## Best exposure for a binary block of 64 by 64 avalanche pixels

### Problem

A block of $N = n^2$ avalanche pixels, with $n = 64$, views a uniform, steady lamp. All pixels are armed at the start of an exposure of known duration $t$. Each pixel stores one bit: 1 if it has detected at least one photon by the end, 0 if it has detected none. The number of ones is the count $K$.

The model has these premises:

- Potential detections in each pixel follow a Poisson law with mean $a = \lambda t$. The rate $\lambda$ is the same for all pixels and already includes the detection efficiency.
- Pixels are independent, and dark counts, afterpulses and cross-talk are absent.

A trial exposure of $t_1 =$ 2 µs gives $K_1 =$ 1400 fired pixels.

1. Find $\lambda$ and its relative standard error from the trial.
2. Find the mean $a$ that minimises the relative standard error, and the fraction of pixels that then fire.
3. Find the corresponding exposure time, expected count and relative error.
4. Find the range of exposure times for which the relative error is at most 2.5%.

### Solution

**Saturation curve and its inversion.** A pixel stays at 0 with the Poisson probability $e^{-a}$, so it fires with probability

$$p = 1 - e^{-a}.$$

The count $K$ is therefore binomial, with mean $Np$ and variance $Np(1-p)$. Equating the measured fraction $K/N$ to $p$ gives the estimate

$$\hat a = -\ln\left(1 - \frac{K}{N}\right), \qquad K < N.$$

**Relative error.** The slope of the inverse curve is $da/dp = 1/(1-p) = e^{a}$. To leading order in $1/N$ at fixed $a$, the variance of the estimate is

$$\sigma_a^2 = \left(\frac{da}{dp}\right)^2 \frac{p(1-p)}{N} = \frac{p}{(1-p)N} = \frac{e^{a}-1}{N}.$$

The relative standard error is then

$$\varepsilon(a) = \frac{\sigma_a}{a} = \frac{1}{a}\sqrt{\frac{e^{a}-1}{N}}.$$

Since $t$ is known, $\lambda = a/t$ has the same relative error as $a$.

**Part 1.** The block has $N =$ 4096 pixels, and the fired fraction is $K_1/N =$ 0.3418. Inversion gives $\hat a_1 =$ 0.4182 detections per pixel, hence

$$\lambda = \frac{\hat a_1}{t_1} = \frac{0.4182}{2\ \mathrm{µs}} = 0.2091\ \mathrm{µs}^{-1}.$$

Evaluated at $\hat a_1$, the relative error is $\varepsilon =$ 2.69%.

**Part 2.** Minimising $\varepsilon$ is equivalent to minimising $g(a) = (e^{a}-1)/a^2$, whose derivative is

$$g'(a) = \frac{h(a)}{a^3}, \qquad h(a) = (a-2)e^{a} + 2.$$

Here $h(0) = 0$ and $h'(a) = (a-1)e^{a}$. Thus $h$ falls from zero until $a = 1$, then rises without bound. It has one positive root $a^*$, where it changes from negative to positive, so $a^*$ is the global minimum of $\varepsilon$ for $a > 0$. The condition $h(a^*) = 0$ can be written

$$a^* = 2\left(1 - e^{-a^*}\right),$$

and its positive solution is $a^* =$ 1.594 detections per pixel. The bracket is the firing probability, so

$$p^* = \frac{a^*}{2} = 0.7968.$$

The best occupancy is 79.7% of the pixels fired.

The same condition gives $e^{a^*} - 1 = a^*/(2-a^*)$. Substitution into $\varepsilon$ yields

$$\varepsilon_{\min} = \frac{1}{\sqrt{N\,a^*(2-a^*)}} = \frac{1.243}{\sqrt{N}}.$$

**Part 3.** With the rate from the trial, the best exposure time is

$$t^* = \frac{a^*}{\lambda} = \frac{1.594}{0.2091\ \mathrm{µs}^{-1}} = 7.62\ \mathrm{µs}.$$

The expected count is $Np^* =$ 3264 pixels, and the relative error is $\varepsilon_{\min} =$ 1.94%. Because $\varepsilon'(a^*) = 0$, a small error in the trial value of $\lambda$, and hence in the chosen time, changes $\varepsilon$ at second order.

The leading-order formula can be checked by summing over the binomial distribution at $a^*$, conditional on $K$ lying within 200 counts of the integer part of $Np^*$. The root-mean-square relative deviation of $\hat a$ from $a^*$ is then 1.943%, against 1.942% from the formula.

**Part 4.** The function $\varepsilon(a)$ decreases below $a^*$, increases above it, and diverges both for $a \to 0$ and for $a \to \infty$. The tolerance $\varepsilon_0 =$ 2.5% exceeds $\varepsilon_{\min}$, so the equation

$$e^{a} - 1 = N\varepsilon_0^2 a^2$$

has two positive roots, one on each side of $a^*$. Division by $\lambda$ converts them to times:

| Limit | $a$ (detections per pixel) | $t = a/\lambda$ (µs) |
|---|---|---|
| Shortest exposure | 0.509 | 2.44 |
| Longest exposure | 3.45 | 16.5 |

The tolerance is met for exposures from 2.44 µs to 16.5 µs. The trial exposure of 2 µs lies below this range, in agreement with its error of 2.69%.

The relative error falls to a broad minimum at $t^*$ and then rises again, crossing the tolerance $\varepsilon_0 =$ 2.5% once on each side. The curve is the leading-order $\varepsilon(\lambda t)$ against exposure time, with $N =$ 4096 pixels and the trial rate $\lambda =$ 0.2091 µs$^{-1}$ held fixed.

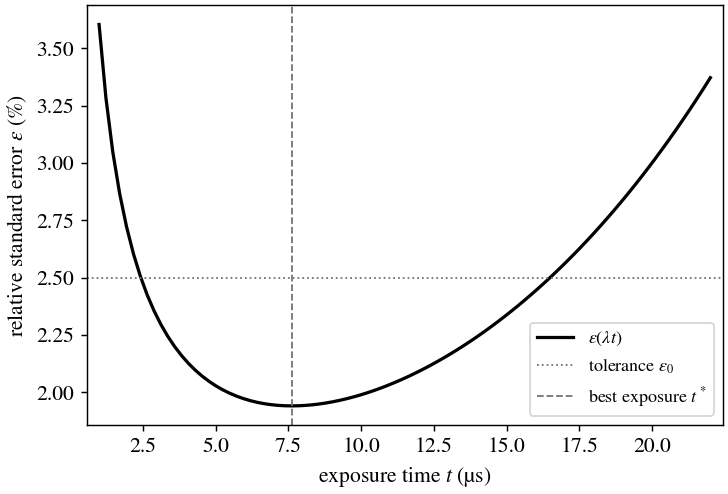

